\section*{Mixing angle and line integral for linear plus quadratic $E\otimes e$ coupling}

\subsection*{1. The model and its conventions}

Take a model point defect in a semiconductor whose site has the symmetry $C_{3v}$. Its electronic doublet $E$ is coupled to one pair of $e$ displacements, $x=\rho\cos\varphi$ and $y=\rho\sin\varphi$. The two diabatic states are real and do not depend on $x$ or $y$, and spin--orbit coupling is left out. In this basis the potential matrix is a multiple of the identity plus
\begin{equation}
W=\begin{pmatrix} X & Y\\ Y & -X\end{pmatrix},\qquad
F\equiv X+iY=k\rho\,e^{i\varphi}+g\rho^{2}e^{-2i\varphi},
\label{eq:W}
\end{equation}
with $k>0$ for the linear coupling and $g>0$ for the quadratic one. The multiple of the identity shifts both energies equally and leaves the eigenvectors unchanged, so $W$ is all that is needed.

The eigenvalues of $W$ are $\pm\Delta$ with $\Delta=\sqrt{X^2+Y^2}=|F|$. Wherever $\Delta>0$, write the real adiabatic states as a rotated frame,
\begin{equation}
|+\rangle=\begin{pmatrix}\cos t\\ \sin t\end{pmatrix},\qquad
|-\rangle=\begin{pmatrix}-\sin t\\ \cos t\end{pmatrix},
\label{eq:frame}
\end{equation}
where $|+\rangle$ belongs to $+\Delta$. The angle $t$ is the mixing angle. It is followed continuously along the path, starting from $t=0$ at $\varphi=0$. This start is allowed because $F$ is positive there, so that $W$ is diagonal with its upper state along the first basis vector.

\paragraph{Predict.} What is the derivative coupling $\tau=\langle-|\partial_\varphi|+\rangle$ in terms of $t$?

\paragraph{Answer.} Differentiating the first column in \eqref{eq:frame} gives $\partial_\varphi|+\rangle=(dt/d\varphi)\,|-\rangle$. Hence
\begin{equation}
\tau=\frac{dt}{d\varphi},\qquad
\oint\langle-|\nabla|+\rangle\cdot d\boldsymbol{l}=\int_0^{2\pi}\tau\,d\varphi
\label{eq:tau}
\end{equation}
on a circle of radius $\rho$ about the origin, run through with $\varphi$ increasing. Reversing the sign of one of the two states would reverse the sign of $\tau$; the frame \eqref{eq:frame} fixes that choice.

One dimensionless number compares the two couplings:
\begin{equation}
s=\frac{g\rho}{k}.
\label{eq:s}
\end{equation}
The result to be derived, twice, is
\begin{equation}
2t=\varphi+\arg\!\left(1+s\,e^{-3i\varphi}\right),\qquad
\frac{dt}{d\varphi}=\frac12-\frac{3s}{2}\cos3\varphi+O(s^2),
\label{eq:result1}
\end{equation}
\begin{equation}
\int_0^{2\pi}\frac{dt}{d\varphi}\,d\varphi=
\begin{cases}
\pi, & \rho<k/g,\\
-2\pi, & \rho>k/g.
\end{cases}
\label{eq:result2}
\end{equation}
The argument in \eqref{eq:result1} is zero at $\varphi=0$ and is followed continuously. The expansion in $s$ refers to small $s$, whereas the first formula holds on every circle with $s\neq1$.

\subsection*{2. First derivation: the phase of the complex coupling}

\paragraph{Step 1: from the matrix to an angle.} Write $F=\Delta e^{i\alpha}$. Then $X=\Delta\cos\alpha$ and $Y=\Delta\sin\alpha$, and applying $W$ to the trial vector gives
\begin{equation}
W\begin{pmatrix}\cos t\\ \sin t\end{pmatrix}
=\Delta\begin{pmatrix}\cos(\alpha-t)\\ \sin(\alpha-t)\end{pmatrix}.
\label{eq:reflect}
\end{equation}

\paragraph{Predict.} Which relation between $\alpha$ and $t$ makes the trial vector an eigenvector with eigenvalue $+\Delta$?

\paragraph{Answer.} The vector on the right must equal $\Delta(\cos t,\sin t)$, so $\alpha-t=t$ up to a multiple of $2\pi$. With both angles zero at $\varphi=0$ and both continuous, the multiple is zero, and
\begin{equation}
2t=\alpha=\arg F.
\label{eq:half}
\end{equation}

\paragraph{Step 2: take out the linear term.} Divide $F$ by its linear part:
\begin{equation}
F=k\rho\,e^{i\varphi}\left(1+s\,e^{-3i\varphi}\right).
\label{eq:factor}
\end{equation}
The factor $k\rho$ is positive and adds no phase. The arguments of the other two factors add, which gives the first formula in \eqref{eq:result1}. The threefold angle arises because the two terms of $F$ turn at the rates $+1$ and $-2$, which differ by three.

\paragraph{Step 3: expand inside the critical radius.} Let $s<1$. Then $|s\,e^{-3i\varphi}|<1$ and the logarithmic series converges. Its imaginary part is
\begin{equation}
\arg\!\left(1+s\,e^{-3i\varphi}\right)
=\operatorname{Im}\ln\!\left(1+s\,e^{-3i\varphi}\right)
=\sum_{n=1}^{\infty}\frac{(-s)^n}{n}\sin3n\varphi .
\label{eq:log}
\end{equation}
For $n=1$ the term is $-s\sin3\varphi$, as the imaginary part of $s\,e^{-3i\varphi}$ requires. The differentiated series is bounded term by term by $3s^n$, so it converges uniformly and differentiation may be done under the sum:
\begin{equation}
\frac{dt}{d\varphi}=\frac12+\frac32\sum_{n=1}^{\infty}(-s)^n\cos3n\varphi
=\frac12-\frac{3s}{2}\cos3\varphi+\frac{3s^2}{2}\cos6\varphi-\cdots
\label{eq:series}
\end{equation}

\paragraph{Step 4: go round once with $s<1$.}

\paragraph{Predict.} Can the argument of $1+s\,e^{-3i\varphi}$ gain a multiple of $2\pi$ on the way?

\paragraph{Answer.} No. The real part of this number is at least $1-s>0$, so the number stays in the right half-plane and its argument returns to its starting value. The explicit $\varphi$ in \eqref{eq:result1} grows by $2\pi$. Thus $2t$ grows by $2\pi$ and $t$ grows by $\pi$.

\paragraph{Step 5: go round once with $s>1$.} Now the quadratic term has the larger modulus, so take it out instead:
\begin{equation}
F=g\rho^2e^{-2i\varphi}\left(1+s^{-1}e^{3i\varphi}\right).
\label{eq:outer}
\end{equation}
The bracket has a real part of at least $1-s^{-1}>0$ and its argument returns to its starting value. The prefactor changes its phase by $-4\pi$. Therefore $2t$ changes by $-4\pi$ and $t$ by $-2\pi$. Together with Step 4 this is \eqref{eq:result2}, and the first derivation is complete.

\subsection*{3. Second derivation: energy gap, matrix element and residues}

This route obtains $\tau$ from the matrix $W$ and its derivative, integrates it, and recovers the mixing angle last. A prime means $\partial_\varphi$ at fixed $\rho$.

\paragraph{Step 1: an expression for the coupling.} Differentiate $W|+\rangle=\Delta|+\rangle$ and project on $\langle-|$. Since $\langle-|W=-\Delta\langle-|$ and $\langle-|+\rangle=0$,
\begin{equation}
\langle-|W'|+\rangle-\Delta\,\tau=\Delta\,\tau
\quad\Longrightarrow\quad
\tau=\frac{\langle-|W'|+\rangle}{2\Delta}.
\label{eq:HF}
\end{equation}

\paragraph{Step 2: eigenvectors without an angle.} Direct multiplication shows that
\begin{equation}
v_+=\begin{pmatrix}\Delta+X\\ Y\end{pmatrix},\qquad
v_-=\begin{pmatrix}-Y\\ \Delta+X\end{pmatrix}
\label{eq:v}
\end{equation}
are eigenvectors for $+\Delta$ and $-\Delta$. Both have squared length $2\Delta(\Delta+X)$, and their orientation is that of \eqref{eq:frame}. The matrix element between them is
\begin{equation}
v_-^{T}W'v_+=Y'\left[(\Delta+X)^2-Y^2\right]-2YX'(\Delta+X).
\label{eq:element}
\end{equation}

\paragraph{Predict.} Which common factor appears once $Y^2=\Delta^2-X^2$ is used?

\paragraph{Answer.} The square bracket becomes $2X(\Delta+X)$, so the element equals $2(\Delta+X)(XY'-YX')$. Dividing by the squared length and by $2\Delta$ yields
\begin{equation}
\tau=\frac{XY'-YX'}{2\left(X^2+Y^2\right)}.
\label{eq:XY}
\end{equation}
The vectors \eqref{eq:v} vanish where $Y=0$ and $X<0$. Near such a point use $(Y,\Delta-X)$ and $(-(\Delta-X),Y)$. Where both pairs are non-zero, the second pair is the first multiplied by the common factor $Y/(\Delta+X)$. Any sign change is then shared by both states and cancels in $\tau$, so \eqref{eq:XY} holds wherever $\Delta>0$.

\paragraph{Step 3: insert the couplings.} From \eqref{eq:W},
\begin{equation}
X=k\rho\cos\varphi+g\rho^2\cos2\varphi,\qquad
Y=k\rho\sin\varphi-g\rho^2\sin2\varphi .
\label{eq:comp}
\end{equation}
Products of the same harmonic give squares that add to one, and the mixed products combine to $\cos\varphi\cos2\varphi-\sin\varphi\sin2\varphi=\cos3\varphi$. The two pieces of \eqref{eq:XY} are
\begin{align}
XY'-YX'&=k^2\rho^2-kg\rho^3\cos3\varphi-2g^2\rho^4,\\
X^2+Y^2&=k^2\rho^2+2kg\rho^3\cos3\varphi+g^2\rho^4 .
\end{align}
Dividing both by $k^2\rho^2$ gives
\begin{equation}
\tau=\frac{1-s\cos3\varphi-2s^2}{2D},\qquad
D=1+2s\cos3\varphi+s^2 .
\label{eq:closed}
\end{equation}
For small $s$, $1/D=1-2s\cos3\varphi+O(s^2)$, and the product with the numerator gives $\tau=\frac12-\frac{3s}{2}\cos3\varphi+O(s^2)$, as stated in \eqref{eq:result1}.

\paragraph{Step 4: separate a constant.} The numerator of \eqref{eq:closed} equals $-\frac12D+\frac32(1-s^2)$, so
\begin{equation}
\tau=-\frac14+\frac34\,\frac{1-s^2}{D}.
\label{eq:split}
\end{equation}

\paragraph{Predict.} The first term contributes $-\pi/2$ to the integral over a full turn. What must the second contribute on either side of $s=1$ if \eqref{eq:result2} is right?

\paragraph{Answer.} It must contribute $+3\pi/2$ inside and $-3\pi/2$ outside. The next step proves that it does.

\paragraph{Step 5: integrate by residues.} As $\varphi$ runs over $2\pi$, the angle $\theta=3\varphi$ runs over three periods with $d\varphi=d\theta/3$. The integral of $1/D$ over $\varphi$ therefore equals its integral over one period of $\theta$. With $w=e^{i\theta}$,
\begin{equation}
\int_0^{2\pi}\frac{d\varphi}{D}
=\oint_{|w|=1}\frac{dw}{i\,s\,(w+s)(w+1/s)} .
\label{eq:contour}
\end{equation}
For $s<1$ the pole inside the unit circle is $w=-s$, with residue $1/[i(1-s^2)]$. For $s>1$ it is $w=-1/s$, with residue $1/[i(s^2-1)]$. Multiplication by $2\pi i$ gives, in both cases,
\begin{equation}
\int_0^{2\pi}\frac{d\varphi}{D}=\frac{2\pi}{|1-s^2|}.
\label{eq:poisson}
\end{equation}
Inserting this in \eqref{eq:split},
\begin{equation}
\int_0^{2\pi}\tau\,d\varphi=-\frac{\pi}{2}+\frac{3\pi}{2}\,\frac{1-s^2}{|1-s^2|},
\label{eq:final}
\end{equation}
which is $\pi$ for $s<1$ and $-2\pi$ for $s>1$.

\paragraph{Step 6: recover the mixing angle.} Rewrite \eqref{eq:closed} as
\begin{equation}
2\tau=1-\frac{3s(s+\cos3\varphi)}{D}.
\label{eq:rewrite}
\end{equation}
Consider the point with coordinates $u=1+s\cos3\varphi$ and $v=-s\sin3\varphi$. Its polar angle changes at the rate $(uv'-vu')/(u^2+v^2)=-3s(s+\cos3\varphi)/D$, which is the last term of \eqref{eq:rewrite}. Since $u+iv=1+s\,e^{-3i\varphi}$, integration from $\varphi=0$, where $t$ and the polar angle are both zero, gives $2t=\varphi+\arg(1+s\,e^{-3i\varphi})$. This completes the second derivation.

\subsection*{4. Two circles in the model defect}

Let the model have the assumed couplings $k=0.5$ eV/\AA\ and $g=1.0$ eV/\AA$^2$. The critical radius is then $k/g=0.500$ \AA. Choose one circle on each side of it. At $\varphi=0$ and $\varphi=\pi/3$, equation \eqref{eq:closed} reduces to
\begin{equation}
\tau(0)=\frac{1-2s}{2(1+s)},\qquad
\tau(\pi/3)=\frac{1+2s}{2(1-s)} .
\label{eq:ends}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & inner circle & outer circle\\
\hline
$\rho$ (\AA) & 0.2 & 0.8\\
$s$ & 0.400 & 1.60\\
$\tau(0)$ & 0.0714 & −0.423\\
$\tau(\pi/3)$ & 1.50 & −3.50\\
$\int_0^{2\pi}\tau\,d\varphi$, by quadrature & 3.1416 & −6.2832\\
\hline
\end{tabular}
\end{center}

\paragraph{Predict.} On the inner circle, does the first-order formula give the right sign of $\tau$ at $\varphi=0$?

\paragraph{Answer.} It does not. It gives $\frac12-\frac{3s}{2}=-0.100$, while the closed formula gives the positive value in the table. The integral of the first-order formula is nevertheless $\pi$, because its cosine integrates to zero.

The jump between the two integrals can be traced to zeros of $F$. By \eqref{eq:factor}, $F$ vanishes at the origin and where $s\,e^{-3i\varphi}=-1$, that is, at $\rho=k/g$ with $\varphi=\pi/3$, $\pi$ and $5\pi/3$. These are the points where the adiabatic energies meet. In Cartesian form,
\begin{equation}
X=kx+g(x^2-y^2),\quad Y=ky-2gxy,\quad
\frac{\partial(X,Y)}{\partial(x,y)}=k^2-4g^2\rho^2 .
\label{eq:jac}
\end{equation}

\paragraph{Predict.} In which sense does $F$ turn on a small anticlockwise circle about each zero?

\paragraph{Answer.} The determinant is $k^2>0$ at the origin and $-3k^2<0$ at each outer zero. A non-zero determinant makes the map linear to leading order, and its sign gives the sense of one full turn of $F$. Since $2t=\arg F$, the integrals are $+\pi$ about the origin and $-\pi$ about each outer zero. Away from the zeros $dt$ is a closed form, so a circle around all four gives $\pi-3\pi=-2\pi$.

For the frame \eqref{eq:frame} this means that both adiabatic states change sign after one turn on the inner circle and return unchanged on the outer one. The diabatic matrix has $X=\Delta\cos2t$ and $Y=\Delta\sin2t$, so it is single-valued on both.

How does the mixing angle reach such different values after one turn on the two circles? The plot follows $t$ from $\varphi=0$ at the fixed radii $\rho=0.2$ \AA\ and $\rho=0.8$ \AA, with $k=0.5$ eV/\AA\ and $g=1.0$ eV/\AA$^2$. It climbs to $\pi$ on the inner circle and falls to $-2\pi$ on the outer one, and both curves are steepest at $\varphi=\pi/3$, $\pi$ and $5\pi/3$, the directions of the three outer zeros of $F$.

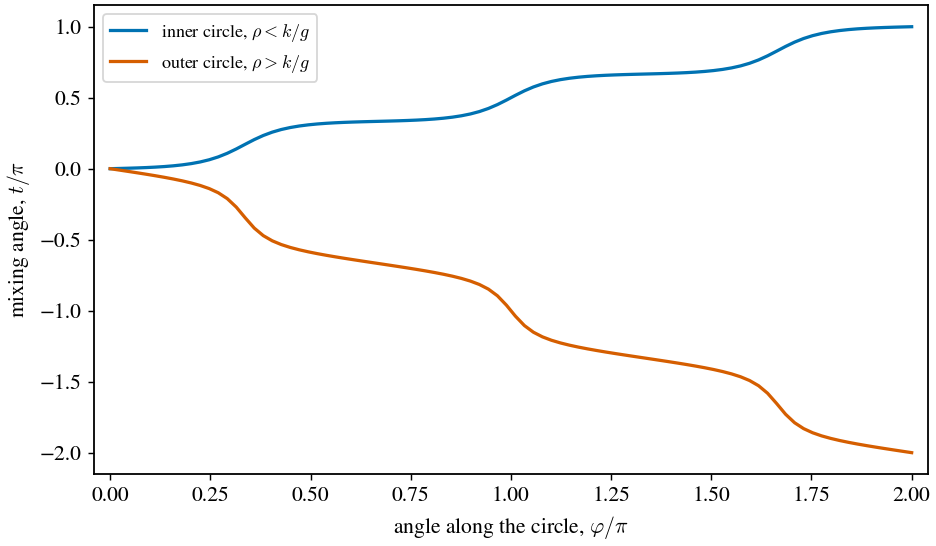

\subsection*{5. What each route assumes}

\paragraph{Both routes.} The electronic space has two real states, and the diabatic basis does not depend on the displacements. The coupling is the sum of the linear and quadratic terms in \eqref{eq:W}, with $k,g>0$. The path is a circle about the origin with $\rho>0$ and $\rho\neq k/g$, which keeps $\Delta$ positive along it. The orientation of the frame and of the path is the one fixed in Section 1.

\paragraph{First route.} It assumes that $X$ and $Y$ are known, so that they can be joined into one complex number with a continuous phase. The series \eqref{eq:series} further requires $s<1$. The line integral needs no series: it follows from the continuity of the phase and from the factor of larger modulus.

\paragraph{Second route.} It assumes that $W$ is differentiable along the path and that the gap $2\Delta$ does not vanish there, since \eqref{eq:HF} divides by it. The residue step requires $s\neq1$, so that no pole lies on the unit circle. A continuous phase enters in Step 6, after the line integral has been found, and the initial value $t(0)=0$ then fixes the constant of integration.